A computer can build a disordered wire the way you would build a stack of frosted glass: add a thin slice, work out all the repeated reflections, add the next. Here this is done on average, for a wire with very many channels $N$, elastic scattering, and slices that mix all channels evenly. The one setting is the length $s$, measured in units of the length over which thin slices would add up to a reflection probability of one. Each channel has a transmission $T$, plotted through $x$: perfect transmission lies at $x=0$, and $T$ falls roughly as $4e^{-2x}$ further out.

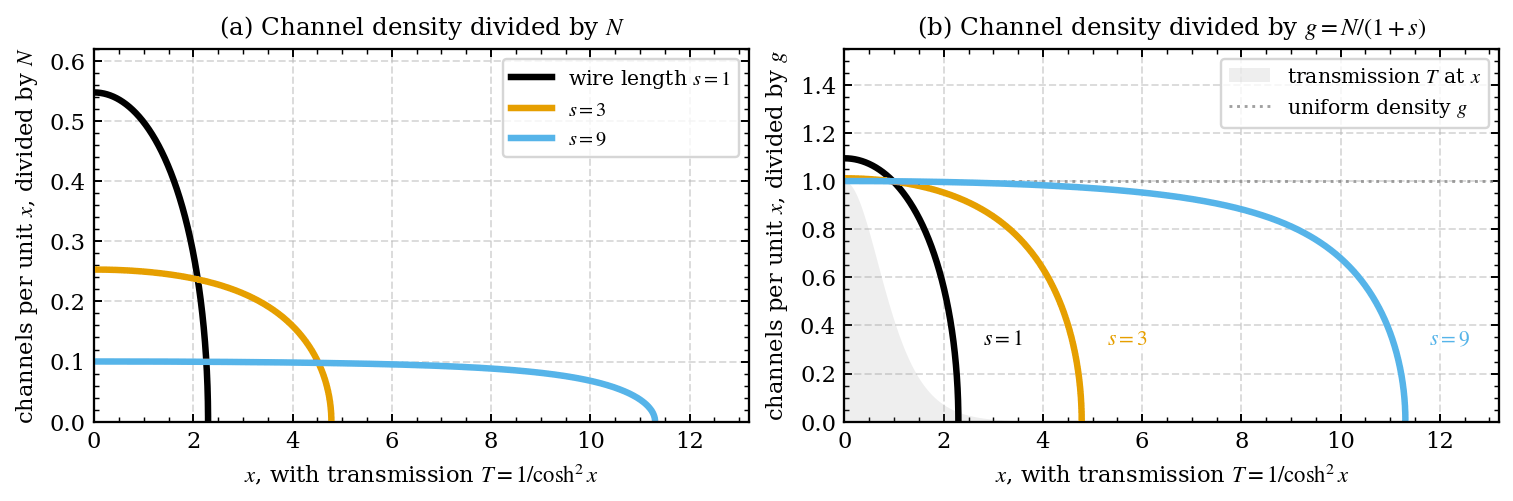

1. **In (a), the curves get lower as they get wider.** Adding slices moves channels but never removes any, so every area must be 1. Test the black curve, which is nearly a quarter ellipse: $\frac{\pi}{4}\times0.55\times2.3\approx0.99$.

2. **In (b), the left ends come together.** Here the density is divided by $g=N/(1+s)$, the sum of all the $T$, which is the conductance in units of the conductance quantum. What remains is shape, and a longer wire has a longer flat part. Increasing $s$ therefore doesn't make all channels equally poor. It keeps an even spread in $x$ and pushes the outer edge towards ever smaller $T$.

3. **The grey area decides which part of a curve matters for the current.** It shows $T$ itself, the weight each channel carries. Follow the light blue curve to where it visibly bends down, then look at the grey below it. Those channels are numerous, yet they carry almost nothing, so the exact form of that edge hardly affects the conductance.

4. **The black curve crosses the dotted line once.** Find the crossing. To its left the short wire has more channels than the uniform density, to its right fewer. Weighted by $T$, surplus and deficit must cancel exactly, because both densities give the same total, $g$.

5. **That single crossing also tells you about the noise.** At zero temperature, the current noise relative to that of independent, rare charge transfers is
$$F=\frac{\sum T(1-T)}{\sum T}.$$
So each bit of current counts with a factor $1-T$, which grows with $x$. The black curve has shifted current from the right of the crossing to the left, where this factor is smaller. Its $F$ must lie below that of the uniform density, which is $\frac13$.

6. **The gap at $x=0$ shows how quickly the setting stops mattering.** Compare black, orange and light blue with the dotted line there. The noise settles in the same order: $F=\frac13\left[1-(1+s)^{-3}\right]$ gives 0.292, 0.328 and 0.333. Further slices still lower the conductance, but leave $F$ almost fixed, as long as $s$ stays far below $N$; beyond that, localisation sets in.